\section*{Resistivity at which the electromigration force reverses}

\textbf{Statement.} Let the electric field $E$ and the current density $J=E/\rho$ in a metal of resistivity $\rho$ be positive along $+x$. An ion that migrates in the metal feels the force
\begin{equation}
F=eZ^{*}E=eZ^{*}\rho J,\qquad Z^{*}=Z_d-\frac{K}{\rho},
\label{eq:def}
\end{equation}
where $e>0$ is the elementary charge, $Z_d$ the direct valence and $-K/\rho$ the contribution of the electron wind. If $Z_d$ and $K$ are positive and do not depend on $\rho$, then
\begin{equation}
F=eJ\,(Z_d\,\rho-K),\qquad \rho_c=\frac{K}{Z_d},
\label{eq:main}
\end{equation}
and $F$ changes sign at $\rho=\rho_c$. For $\rho<\rho_c$ the force points against the current, which is the direction of electron drift. For $\rho>\rho_c$ it points along the current.

Problem 1 derives the wind term and its constant $K$, Problem 2 proves the reversal, and Problem 3 compares heating at fixed current with heating at fixed field. Problem 4 supplies $\rho(T)$. Problems 5 and 6 apply the result to a model of a copper line heated from 300~K to 900~K.

\subsection*{Problem 1. The wind constant}

Free electrons of mass $m$ fill a sharp Fermi sphere of radius $k_F$. The current displaces the sphere rigidly by a small wavevector $\delta$ along $x$. The ion scatters electrons elastically through a spherically symmetric potential, with a transport cross section $\sigma$ that does not depend on the wavevector. Find the force $F_w$ that the electrons exert on the ion, to first order in $\delta$.

\textbf{Answer.}
\begin{equation}
F_w=-eKJ,\qquad K=\frac{\hbar k_F\sigma}{e^{2}}.
\label{eq:K}
\end{equation}

\textbf{Proof.} Let $f(\mathbf k)$ be the occupation of the state $\mathbf k$. A transition from $\mathbf k$ to $\mathbf k'$ gives the ion the momentum $\hbar(\mathbf k-\mathbf k')$ and has a rate proportional to $f(\mathbf k)[1-f(\mathbf k')]$. The elastic transition probability is symmetric in $\mathbf k$ and $\mathbf k'$, so the part with $f(\mathbf k)f(\mathbf k')$ cancels in the sum over all pairs. What remains is the sum over occupied states of the momentum that each electron would lose without Pauli blocking. In a volume $V$ this loss per unit time is $(\hbar k/m)(\sigma/V)\,\hbar\mathbf k$, by the definition of the transport cross section. With two spin states,
\begin{equation}
F_w=\frac{\hbar^{2}\sigma}{m}\,\frac{2}{(2\pi)^{3}}\int_{|\mathbf k-\delta\hat{\mathbf x}|<k_F}k\,k_x\,d^{3}k .
\end{equation}
Put $\mathbf k=\mathbf q+\delta\hat{\mathbf x}$, which moves the domain back to $q<k_F$, and expand:
\begin{equation}
k\,k_x=q\,q_x+\delta\left(q+\frac{q_x^{2}}{q}\right)+O(\delta^{2}).
\end{equation}
The first term is odd in $q_x$ and integrates to zero. With $q_x=q\mu$ the second gives
\begin{equation}
2\pi\int_0^{k_F}q^{3}\,dq\int_{-1}^{1}(1+\mu^{2})\,d\mu=\frac{4\pi k_F^{4}}{3},
\end{equation}
and therefore
\begin{equation}
F_w=\frac{\hbar^{2}\sigma k_F^{4}}{3\pi^{2}m}\,\delta .
\end{equation}
The current density carried by the same displaced sphere is
\begin{equation}
J=-e\,\frac{2}{(2\pi)^{3}}\int_{q<k_F}\frac{\hbar(q_x+\delta)}{m}\,d^{3}q=-\frac{e\hbar k_F^{3}}{3\pi^{2}m}\,\delta .
\end{equation}
Division yields $F_w/J=-\hbar k_F\sigma/e=-eK$, which is \eqref{eq:K}. Since $J=E/\rho$, the wind force is also $F_w=e(-K/\rho)E$, which is the wind term of \eqref{eq:def}. The resistivity does not enter $K$, so $K$ stays constant as long as $k_F$ and $\sigma$ do. \hfill$\square$

\subsection*{Problem 2. The reversal}

The field also acts directly on the ion with the force $eZ_dE$. Take $Z_d$ and $K$ positive and constant, and let $J>0$ be fixed. Find the total force as a function of $\rho$ and show that it reverses once.

\textbf{Answer.} The force is \eqref{eq:main}. In terms of $\rho_c$,
\begin{equation}
F=-eJK\left(1-\frac{\rho}{\rho_c}\right),\qquad Z^{*}=Z_d\left(1-\frac{\rho_c}{\rho}\right).
\label{eq:scaled}
\end{equation}

\textbf{Proof.} With $E=\rho J$ the direct force is $eZ_d\rho J$. Adding $F_w=-eKJ$ gives $F=eJ(Z_d\rho-K)$. This is a straight line in $\rho$ with slope
\begin{equation}
\frac{\partial F}{\partial\rho}=eJZ_d>0 ,
\end{equation}
so it has one zero, $\rho_c=K/Z_d$, and passes there from negative to positive values. Inserting $K=Z_d\rho_c$ in \eqref{eq:def} and \eqref{eq:main} gives \eqref{eq:scaled}.

At fixed current density the wind force does not change with $\rho$, while the direct force grows in proportion to $\rho$. The reversal occurs where the growing direct force equals the constant wind force in magnitude. \hfill$\square$

\subsection*{Problem 3. Fixed current and fixed field}

Heating raises the resistivity from $\rho_1$ to $\rho_2$, with $\rho_1<\rho_2<\rho_c$. Find the ratio of the final to the initial force, $R_J$ at fixed current density and $R_E$ at fixed field.

\textbf{Answer.}
\begin{equation}
R_J=\frac{\rho_c-\rho_2}{\rho_c-\rho_1},\qquad
R_E=\frac{Z^{*}(\rho_2)}{Z^{*}(\rho_1)}=\frac{\rho_1}{\rho_2}\,R_J .
\label{eq:ratios}
\end{equation}

\textbf{Proof.} The first ratio follows from $F=-eJZ_d(\rho_c-\rho)$, which is \eqref{eq:main} with $K=Z_d\rho_c$. At fixed field $F=eEZ^{*}$, so the second ratio is that of the effective valences. Writing $Z^{*}=-Z_d(\rho_c-\rho)/\rho$ gives the factor $\rho_1/\rho_2$.

Both ratios lie between 0 and 1, and $R_E<R_J$ because $\rho_1<\rho_2$. A fall of $|Z^{*}|$ on heating therefore overstates the fall of the force in a line that carries a fixed current density. \hfill$\square$

\subsection*{Problem 4. Resistivity of the heated line}

Let the resistivity be the sum of a temperature-independent part $\rho_0$ and a phonon part given by the Bloch--Gr\"uneisen law,
\begin{equation}
\rho_{\rm ph}(T)=A\left(\frac{T}{\Theta}\right)^{5}\int_0^{\Theta/T}\frac{x^{5}\,dx}{(e^{x}-1)(1-e^{-x})} .
\label{eq:BG}
\end{equation}
This law holds for electrons on a spherical Fermi surface that are scattered by Debye phonons in thermal equilibrium, without umklapp processes. The constant $A$ is positive, and $\Theta$ is the Debye temperature. Express $\rho(T)$ through the phonon part at a reference temperature $T_1$, and show that $\rho$ rises with $T$.

\textbf{Answer.}
\begin{equation}
\rho(T)=\rho_0+\rho_{\rm ph}(T_1)\,\frac{T}{T_1}\,\frac{G(\Theta/T)}{G(\Theta/T_1)},\qquad
G(u)=4\int_0^{1}t^{3}\left[\frac{ut/2}{\sinh(ut/2)}\right]^{2}dt .
\label{eq:rhoT}
\end{equation}

\textbf{Proof.} The denominator in \eqref{eq:BG} equals $4\sinh^{2}(x/2)$. With $u=\Theta/T$ and $x=ut$,
\begin{equation}
\rho_{\rm ph}(T)=\frac{A}{u}\int_0^{1}t^{3}\left[\frac{ut/2}{\sinh(ut/2)}\right]^{2}dt=\frac{A\,T}{4\Theta}\,G(\Theta/T).
\end{equation}
Dividing by the same expression at $T_1$ removes $A$ and gives \eqref{eq:rhoT}.

For $y>0$ the derivative of $y/\sinh y$ has the sign of $\sinh y-y\cosh y$, which is negative because $\tanh y<y$. Hence $G(u)$ falls as $u$ grows, and $G(\Theta/T)$ rises with $T$. Both factors of $T\,G(\Theta/T)$ increase, so $\rho(T)$ increases. For $T>T_1$ the phonon part grows by more than the factor $T/T_1$.

For small $u$, the expansion $(y/\sinh y)^{2}=1-y^{2}/3+O(y^{4})$ with $y=ut/2$ gives
\begin{equation}
G(u)=1-\frac{u^{2}}{18}+O(u^{4}),
\end{equation}
so the phonon part approaches proportionality to $T$ when $T/\Theta$ becomes large. \hfill$\square$

\subsection*{Problem 5. Copper line heated from 300~K to 900~K}

A model line carries the fixed current density 10000~A/mm$^2$. Its Debye temperature is that of copper, 343~K (compiled value, Wikipedia; temperature not stated). All other parameters are assumed: $Z_d=1$, $k_F=14$~nm$^{-1}$, $\sigma=0.5$~\AA$^2$, $\rho_0=4$~n$\Omega\,$m and $\rho_{\rm ph}=16$~n$\Omega\,$m at 300~K. Hold $Z_d$, $k_F$, $\sigma$ and $\rho_0$ fixed during heating. Does the force reverse?

\textbf{Answer.} It does not. The reversal resistivity of the model is $\rho_c=288$~n$\Omega\,$m, and the line reaches $55.2$~n$\Omega\,$m at 900~K.

\textbf{Proof.} Equation \eqref{eq:K} gives $K=288$~n$\Omega\,$m, and $\rho_c=K/Z_d$. Equation \eqref{eq:rhoT} gives the resistivities. Equations \eqref{eq:def} and \eqref{eq:main} then give the remaining columns:

\begin{center}
\begin{tabular}{cccc}
\hline
$T$ (K) & $\rho$ (n$\Omega\,$m) & $Z^{*}$ & $F$ (eV/mm)\\
\hline
300 & $20$ & $-13.4$ & $-2.68$\\
900 & $55.2$ & $-4.21$ & $-2.32$\\
\hline
\end{tabular}
\end{center}

By Problem 4 the resistivity rises steadily between the two temperatures. It therefore stays below $\rho_c$ throughout, and the force keeps pointing along the electron drift.

At fixed current density the force keeps a larger fraction of its initial magnitude than at fixed field for every resistivity between the initial value and $\rho_c$, and in both cases it reverses at $\rho_c$. The plot shows the force divided by its value at 300 K as a function of $\rho$, with $Z_d=1$ and $K=288$ n$\Omega\,$m held fixed; negative values mean a force along the current. Heating to 900 K takes the line only to the mark $\rho_2=55.2$ n$\Omega\,$m, where the two curves are already well separated but still far from the reversal resistivity.

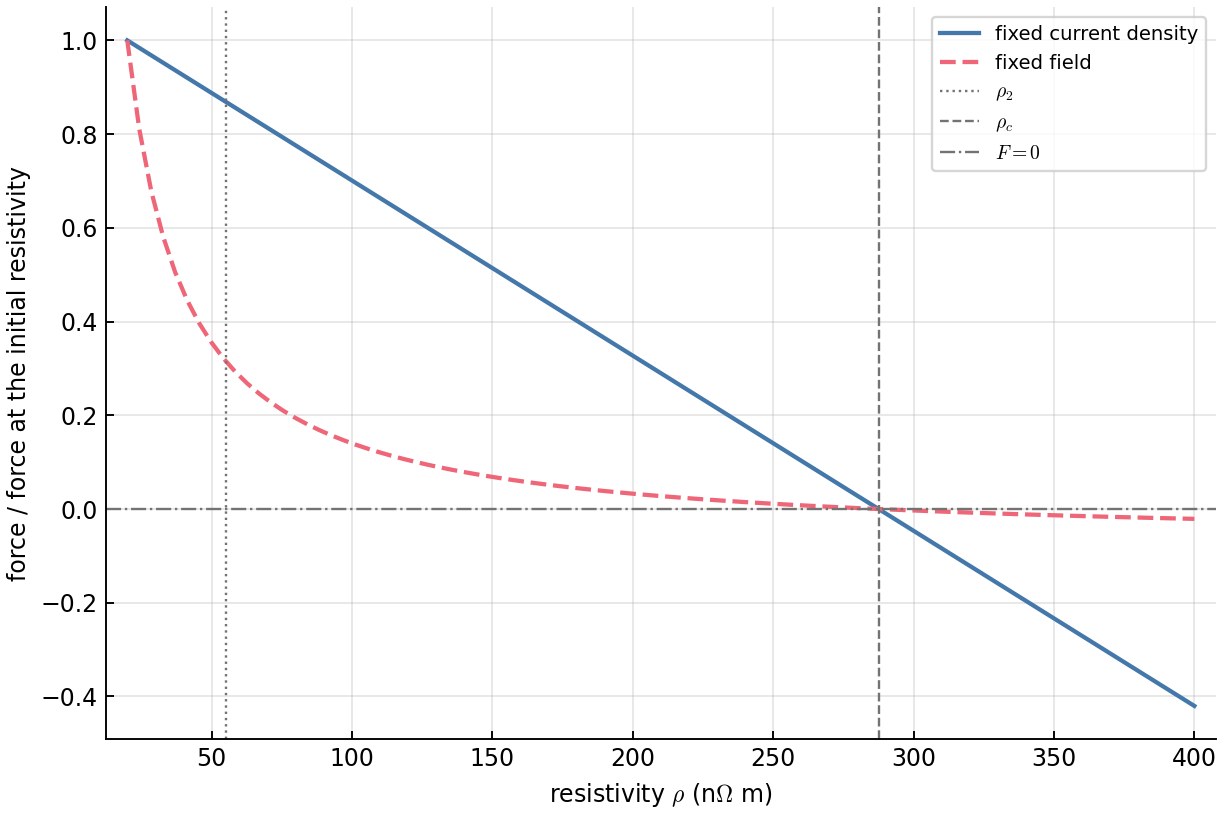

The ratios of Problem 3 are $R_J=0.869$ and $R_E=0.315$. At fixed current density the force keeps the fraction $R_J$ of its initial magnitude, while the effective valence keeps the smaller fraction $R_E$. These numbers belong to the model with its assumed parameters. \hfill$\square$

\subsection*{Problem 6. What would bring the reversal into the heating range}

For the line of Problem 5, find (a) the cross sections $\sigma$ for which the force reverses between 300~K and 900~K, with the other parameters unchanged, and (b) the temperature-independent resistivity $\Delta\rho$ that must be added to bring the reversal to 900~K, with $K$ and $Z_d$ unchanged.

\textbf{Answer.} Let $\rho_1$ and $\rho_2$ be the resistivities at the lower and the upper temperature. Then
\begin{equation}
\frac{Z_de^{2}\rho_1}{\hbar k_F}<\sigma<\frac{Z_de^{2}\rho_2}{\hbar k_F},\qquad
\Delta\rho=\frac{K}{Z_d}-\rho_2 .
\end{equation}
The interval runs from 0.0348~\AA$^2$ to 0.0959~\AA$^2$, and $\Delta\rho=232$~n$\Omega\,$m.

\textbf{Proof.} (a) Since $\rho(T)$ is continuous and increasing, the force changes sign inside the range if and only if $\rho_1<\rho_c<\rho_2$. Insert $\rho_c=\hbar k_F\sigma/(Z_de^{2})$ and solve for $\sigma$. The assumed cross section of Problem 5 lies above the interval, in agreement with the absence of a reversal there.

(b) The added part shifts the whole curve $\rho(T)$ upward by $\Delta\rho$ and leaves $\rho_c$ in place. The condition $\rho_2+\Delta\rho=\rho_c$ gives the stated value. With this addition the force on the ion points along the electron drift at every temperature of the range below 900~K and vanishes at 900~K. \hfill$\square$